\appendix
\section{Power broadening and the saturation of a Doppler-broadened line}

At the centre of a homogeneous two-level line, a wave with saturation parameter $S$ reduces the absorption coefficient by the factor $1/(1+S)$. Carrying this factor over to a Doppler-broadened line is wrong. The attempt in Sec.~\ref{sec:wrong} makes this slip, and its answer is wrong. The later sections expose the error, locate it, repair it and evaluate it for a model of the CO$_2$ laser transition.

\subsection{Premises and the steady state}

A plane travelling wave $E_0\cos(\omega t-kz)$ of intensity $I=\varepsilon_0cE_0^2/2$ crosses an optically thin slice of gas. It drives a transition of angular frequency $\omega_0$ between nondegenerate lower and upper levels $1$ and $2$. The transition dipole $\mu$ is real and lies along the field, and the Rabi frequency is $\Omega=\mu E_0/\hbar$. With the laboratory detuning $D=\omega-\omega_0$, a molecule of axial velocity $v$ sees the detuning $\Delta=D-kv$. We take $\Omega$, $|\Delta|$ and the relaxation rates to be small against $\omega_0$, make the rotating-wave approximation, and put $\omega=\omega_0$ in $k$ and in the photon energy. Units are SI, and widths are half widths at half maximum (HWHM).

In the rotating frame the Hamiltonian is $-\hbar\Delta|2\rangle\langle2|-\tfrac12\hbar\Omega(|2\rangle\langle1|+|1\rangle\langle2|)$. Write $2\rho_{21}=x+iy$ for the coherence and $n=\rho_{11}-\rho_{22}$ for the population difference. In each velocity class the coherence decays with time constant $T_2$, and $n$ relaxes to $n_0>0$ with time constant $T_1$. These three constants are independent of $v$, and collisions are assumed to carry no saturation from one class to another. The optical Bloch equations are then
\begin{equation}
\dot x=-\Delta y-\frac{x}{T_2},\qquad
\dot y=\Delta x+\Omega n-\frac{y}{T_2},\qquad
\dot n=-\Omega y-\frac{n-n_0}{T_1}.
\label{eq:bloch}
\end{equation}
In the steady state the first equation gives $x=-\Delta T_2y$, the second then gives $y=\Omega T_2n/(1+\Delta^2T_2^2)$, and the third gives $n=n_0-\Omega T_1y$. Hence
\begin{equation}
y=\frac{n_0\Omega T_2}{1+S+\Delta^2T_2^2},\qquad
n=n_0\,\frac{1+\Delta^2T_2^2}{1+S+\Delta^2T_2^2},
\label{eq:steady}
\end{equation}
where
\begin{equation}
S=\Omega^2T_1T_2=\frac{I}{I_s},\qquad
I_s=\frac{\varepsilon_0c\hbar^2}{2\mu^2T_1T_2}.
\label{eq:S}
\end{equation}

The field transfers molecules upward at the net rate $\Omega y/2=(n_0-n)/(2T_1)$ per molecule. For $N$ two-level molecules per unit volume, the absorbed power per unit volume is therefore
\begin{equation}
P=P_\infty\left\langle\frac{S}{1+S+\Delta^2T_2^2}\right\rangle
=P_\infty\left(1-\frac{\langle n\rangle}{n_0}\right),\qquad
P_\infty=\frac{Nn_0\hbar\omega_0}{2T_1},
\label{eq:power}
\end{equation}
with angle brackets denoting the average over $v$. The absorption coefficient $\alpha=P/I$ is
\begin{equation}
\alpha(D,S)=\alpha_h\left\langle\frac{1}{1+S+(D-kv)^2T_2^2}\right\rangle,\qquad
\alpha_h=\frac{P_\infty}{I_s}=\frac{Nn_0\omega_0\mu^2T_2}{\varepsilon_0c\hbar}.
\label{eq:alpha}
\end{equation}
For molecules at rest this is a Lorentzian in $D$, with peak value and power-broadened HWHM
\begin{equation}
\alpha(0,S)=\frac{\alpha_h}{1+S},\qquad
\Gamma=\frac{\sqrt{1+S}}{T_2}
\qquad\text{(homogeneous line).}
\label{eq:hom}
\end{equation}

For molecules of mass $m$ with a Maxwell distribution at temperature $T$, put $u=\sqrt{2k_BT/m}$. The reduced velocity $\xi=v/u$ has the density $e^{-\xi^2}/\sqrt\pi$. The homogeneous widths without and with power broadening, in units of $ku$, are
\begin{equation}
a=\frac{1}{kuT_2},\qquad b=\frac{\Gamma}{ku}=a\sqrt{1+S}.
\label{eq:ab}
\end{equation}
The line-centre averages involve, for $\beta>0$, the function
\begin{equation}
g(\beta)=\left\langle\frac{\beta^2}{\beta^2+\xi^2}\right\rangle
=\beta^2\int_0^\infty\frac{e^{-\beta^2t}}{\sqrt{1+t}}\,dt
=\sqrt\pi\,\beta F(\beta),\qquad
F(\beta)=e^{\beta^2}\operatorname{erfc}\beta .
\label{eq:g}
\end{equation}
The integral follows on writing $1/(\beta^2+\xi^2)=\int_0^\infty e^{-t(\beta^2+\xi^2)}dt$ and integrating over $\xi$; the substitution $s=\beta\sqrt{1+t}$ gives the closed form. The first form shows that $g$ rises monotonically from $0$ to $1$ as $\beta$ goes from $0$ to $\infty$. The quantity sought is the line-centre ratio
\begin{equation}
r(S)=\frac{\alpha(0,S)}{\alpha(0,0)}.
\label{eq:rdef}
\end{equation}
Since $n_0$ cancels from $r$, the same ratio describes the saturation of gain when $n_0<0$.

\subsection{The model line}

Take the wavelength $10.6~\mu$m of the CO$_2$ laser transition, $m=44$~amu, $T=300$~K and a pressure $p=2$~Torr. The assumed parameters of the model are a dipole $\mu=0.03$~D, a homogeneous width $1/(2\pi T_2)=Cp$ with $C=3$~MHz/Torr, and $T_1=T_2$. All numerical results below belong to this model.

The homogeneous HWHM is $6$~MHz, corresponding to $T_2=26.5$~ns. The Doppler HWHM, $\sqrt{\ln2}\,ku/(2\pi)$, is $26.4$~MHz, larger by a factor of $4.4$. These values give $a=0.189$, $g(a)=0.274$ and $I_s=0.209$~kW/cm$^2$. The working point is $S=3$, or $I=0.628$~kW/cm$^2$.

\subsection{A wrong attempt}
\label{sec:wrong}

\textbf{The following argument contains a faulty step, and its conclusions are wrong.}

\emph{Step 1.} In a weak field at $D=0$ we have $k^2v^2T_2^2=\xi^2/a^2$, so Eqs.~\eqref{eq:alpha} and \eqref{eq:g} give the peak of the Doppler-broadened line as
\begin{equation}
\alpha(0,0)=\alpha_h\left\langle\frac{1}{1+\xi^2/a^2}\right\rangle=\alpha_h\,g(a).
\label{eq:weak}
\end{equation}

\emph{Step 2.} A wave tuned to the line centre is resonant with the molecules at $v=0$. By Eq.~\eqref{eq:hom}, their absorption is reduced by the factor $1/(1+S)$.

\emph{Step 3.} The attempt treats the Doppler effect as fully accounted for by $g(a)$ and applies the factor of Step 2 to the whole line:
\begin{equation}
\alpha(0,S)=\frac{\alpha_h\,g(a)}{1+S},\qquad
r_{\mathrm w}=\frac{1}{1+S}
\qquad\text{(wrong).}
\label{eq:wrong}
\end{equation}

\emph{Step 4.} Multiplication by $I=SI_s$ gives the absorbed power density
\begin{equation}
P_{\mathrm w}=P_\infty\,g(a)\,\frac{S}{1+S}
\qquad\text{(wrong).}
\label{eq:wrongP}
\end{equation}

The wrong answer for the model is that the absorption falls to $0.250$ of its weak-field value at the working point, that it is halved at $I=I_s$, and that the absorbed power levels off at $0.274\,P_\infty$.

\subsection{The symptom}

The ceiling in Eq.~\eqref{eq:wrongP} contradicts the steady state from which the attempt started. By Eq.~\eqref{eq:steady}, $n\to0$ as $S\to\infty$ for every velocity. The quantity averaged in Eq.~\eqref{eq:power} lies between $0$ and $1$ and tends to $1$, so dominated convergence gives
\begin{equation}
\lim_{S\to\infty}P=P_\infty=\frac{Nn_0\hbar\omega_0}{2T_1}.
\label{eq:ceiling}
\end{equation}
This limit is set by population relaxation and is independent of the Doppler width. The wrong ceiling $g(a)P_\infty$ depends on that width through $a$. Inserted into Eq.~\eqref{eq:power}, it would leave $73$\% of the model's mean population difference intact in a field that equalises the populations of every velocity class.

The contradiction also appears at finite intensity. At $D=0$ the molecules with $|kv|\le\Gamma$, that is $|\xi|\le b$, make up the fraction $\operatorname{erf}b$ of the gas. For each of them $\Delta^2T_2^2\le1+S$, so the quantity averaged in Eq.~\eqref{eq:power} is at least $S/[2(1+S)]$. The remaining molecules contribute positively, and therefore
\begin{equation}
P\ge P_\infty\,\frac{S}{2(1+S)}\,\operatorname{erf}b .
\label{eq:bound}
\end{equation}
Equation~\eqref{eq:wrongP} violates this bound when $\operatorname{erf}b>2g(a)$. For $a\to0$ at fixed $S$, where $\operatorname{erf}b\simeq2b/\sqrt\pi$ and $g(a)\simeq\sqrt\pi\,a$, the condition becomes $S>\pi^2-1$. In the model the violation sets in at $S=6.9$. At $S=10$ the attempt assigns $0.249\,P_\infty$ to the whole gas, while the molecules with $|\xi|\le b$ by themselves absorb at least $0.284\,P_\infty$.

\subsection{The faulty line}

Steps 1 and 2 are correct, and Step 4 inherits its error. The faulty line is Eq.~\eqref{eq:wrong} in Step 3, which takes the saturation factor of the resonant molecules outside the velocity average. With $q=\Delta T_2$, the correct factorisation of the integrand in Eq.~\eqref{eq:alpha} is
\begin{equation}
\frac{1}{1+S+q^2}=\frac{1}{1+q^2}\cdot\frac{1}{1+S/(1+q^2)}.
\label{eq:factor}
\end{equation}
Each velocity class thus has its own saturation parameter $S/(1+q^2)$, and Step 3 replaces all of these by the largest one, $S$. The absorption lost by this replacement is, per class and in units of $\alpha_h$,
\begin{equation}
\frac{1}{1+S+q^2}-\frac{1}{(1+S)(1+q^2)}
=\frac{Sq^2}{(1+S)(1+q^2)(1+S+q^2)}.
\label{eq:lost}
\end{equation}
The difference is positive for $S>0$ and $q\ne0$, so the attempt underestimates the absorption. It vanishes for $S=0$ and for $q=0$, so a check in the weak-field limit or for molecules at rest does not reveal the slip.

The omitted effect is power broadening. By Eq.~\eqref{eq:steady}, the depletion $n_0-n$ is a Lorentzian hole in velocity space, with depth $n_0S/(1+S)$ and HWHM $\Gamma/k$. Step 3 keeps this depth but freezes the width at its weak-field value $1/(kT_2)$. It thereby omits the growth, by the factor $\sqrt{1+S}$, of the velocity range that takes part in the absorption.

\subsection{The mended derivation}

The saturated response must be formed for each velocity before the average is taken. With $\delta=D/(ku)$, the denominator in Eq.~\eqref{eq:alpha} is $[b^2+(\delta-\xi)^2]/a^2$, and
\begin{equation}
\alpha(D,S)=\frac{\alpha_ha^2}{\sqrt\pi}\int_{-\infty}^{\infty}
\frac{e^{-\xi^2}\,d\xi}{b^2+(\delta-\xi)^2}.
\label{eq:voigt}
\end{equation}
This is a Voigt profile whose Lorentzian component has the power-broadened width $\Gamma$. At $\delta=0$, Eq.~\eqref{eq:g} and $a^2/b^2=1/(1+S)$ give
\begin{equation}
\alpha(0,S)=\frac{\alpha_h\,g(b)}{1+S},\qquad
P=P_\infty\,g(b)\,\frac{S}{1+S}.
\label{eq:right}
\end{equation}
The repair consists in replacing $g(a)$ by $g(b)$. Since $g(b)\to1$ as $S\to\infty$, the ceiling of Eq.~\eqref{eq:ceiling} is restored. Division by Eq.~\eqref{eq:weak} yields
\begin{equation}
r(S)=\frac{1}{1+S}\,\frac{g(b)}{g(a)}
=\frac{1}{\sqrt{1+S}}\,\frac{F(a\sqrt{1+S})}{F(a)},
\label{eq:r}
\end{equation}
valid under the stated premises for any ratio of homogeneous to Doppler width.

The representation $F(\beta)=(2/\sqrt\pi)\int_0^\infty e^{-t^2-2\beta t}dt$ shows that $F$ decreases monotonically and that $F(\beta)=1-2\beta/\sqrt\pi+O(\beta^2)$. Because $g$ increases, $F$ decreases and $b>a$, the two forms of Eq.~\eqref{eq:r} give
\begin{equation}
\frac{1}{1+S}<r(S)<\frac{1}{\sqrt{1+S}}\qquad(S>0).
\label{eq:bracket}
\end{equation}
For $a\gg1$ both $g(a)$ and $g(b)$ approach $1$, and the homogeneous law $r=1/(1+S)$ is recovered. For $b\ll1$ the expansion of $F$ gives the law for a Doppler-dominated line,
\begin{equation}
r(S)=\frac{1}{\sqrt{1+S}}\left[1-\frac{2(b-a)}{\sqrt\pi}+O(b^2)\right].
\label{eq:doppler}
\end{equation}
Its leading term, $r_{\mathrm D}=1/\sqrt{1+S}$, is the product of the reduction $1/(1+S)$ at the centre of the hole and the widening $\sqrt{1+S}$ of the hole. The condition $b\ll1$ requires the power-broadened width $\Gamma$ to be small against $ku$, which is more restrictive than $a\ll1$.

In the same limit the Lorentzian in Eq.~\eqref{eq:voigt} acts as $\pi/b$ times a delta function at $\xi=\delta$, so that at fixed detuning
\begin{equation}
\alpha(D,S)\simeq\frac{\sqrt\pi\,a\,\alpha_h}{\sqrt{1+S}}\,e^{-D^2/(ku)^2}.
\label{eq:gauss}
\end{equation}
To this order the absorption profile keeps its Doppler width while the hole in the velocity distribution broadens.

\subsection{The size of the error}

By Eq.~\eqref{eq:r}, the wrong result is too small by the factor
\begin{equation}
\frac{r}{r_{\mathrm w}}=\frac{g(a\sqrt{1+S})}{g(a)}.
\label{eq:error}
\end{equation}
This factor approaches $\sqrt{1+S}$ for $b\ll1$. At fixed $a$ it rises monotonically with $S$ towards $1/g(a)$, which is $3.65$ in the model. Table~\ref{tab:error} lists the three ratios and the shortfall $1-r_{\mathrm w}/r$ of the wrong one.

The mended ratio $r$ stays between $r_{\mathrm w}$ and $r_{\mathrm D}$ at every intensity, as the logarithmic plot of the three ratios against $S$ shows for the model line at $2$~Torr, where $a=0.189$. It lies nearer to the Doppler limit at small $S$ and bends away as the power-broadened width grows, with $b=1$ reached at $S=27$. Well beyond this point it falls as $1/S$, parallel to the wrong ratio but above it by a factor that tends to $1/g(a)=3.65$.

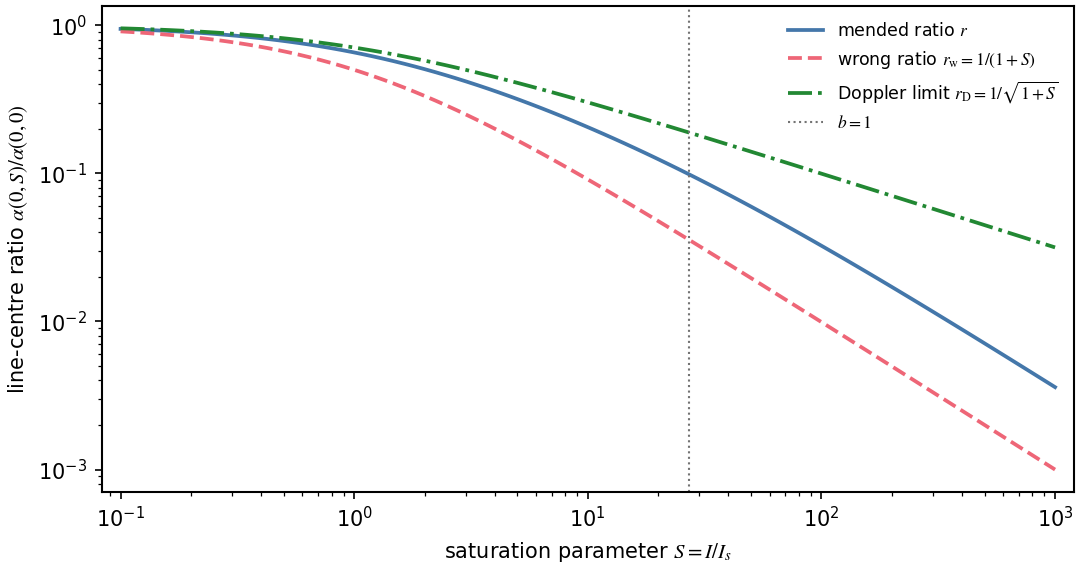

\begin{table}[ht]
\centering
\caption{Line-centre saturation of the model line at $2$~Torr: the wrong ratio $r_{\mathrm w}$, the mended ratio $r$ of Eq.~\eqref{eq:r}, and its Doppler limit $r_{\mathrm D}$.}
\label{tab:error}
\begin{tabular}{ccccccc}
\hline
$S$ & $I$ (kW/cm$^2$) & $b$ & $r_{\mathrm w}$ (wrong) & $r$ & $r_{\mathrm D}$ & shortfall (\%)\\
\hline
$1$ & $0.209$ & $0.267$ & $0.500$ & $0.655$ & $0.707$ & $24$\\
$3$ & $0.628$ & $0.378$ & $0.250$ & $0.418$ & $0.500$ & $40$\\
$10$ & $2.09$ & $0.626$ & $0.0909$ & $0.205$ & $0.302$ & $56$\\
$30$ & $6.28$ & $1.05$ & $0.0323$ & $0.0909$ & $0.180$ & $64$\\
\hline
\end{tabular}
\end{table}

At the working point the absorption falls to $0.418$ of its weak-field value, against the wrong $0.250$, so the attempt is $40$\% too low. Here $b=0.378$, and the Doppler limit $r_{\mathrm D}$ is $20$\% too high. At $S=30$ the width $\Gamma$ exceeds $ku$, the premise of Eq.~\eqref{eq:doppler} no longer holds, and $r_{\mathrm D}$ is too high by a factor of $1.98$.

In the model $a$ is proportional to the pressure. With $S$ held at $3$, Eq.~\eqref{eq:r} gives $r=0.454$ at $1$~Torr and $r=0.352$ at $5$~Torr. The corresponding shortfalls of the wrong ratio are $45$\% and $29$\%.

The slip also distorts parameters inferred from a saturation curve. The absorption is halved at $S=1$ according to the wrong law and at $S=3$ in the Doppler limit. For the model at $2$~Torr, solving $r(S)=1/2$ with Eq.~\eqref{eq:r} gives $S_{1/2}=2.05$, an intensity of $0.430$~kW/cm$^2$. Identifying this intensity with $I_s$, as Eq.~\eqref{eq:wrong} prescribes, overestimates $I_s$ by the factor $S_{1/2}$. With $T_1$ and $T_2$ known, Eq.~\eqref{eq:S} then returns the dipole $\mu/\sqrt{S_{1/2}}=0.0209$~D, which is $30$\% below the model's value of $0.03$~D.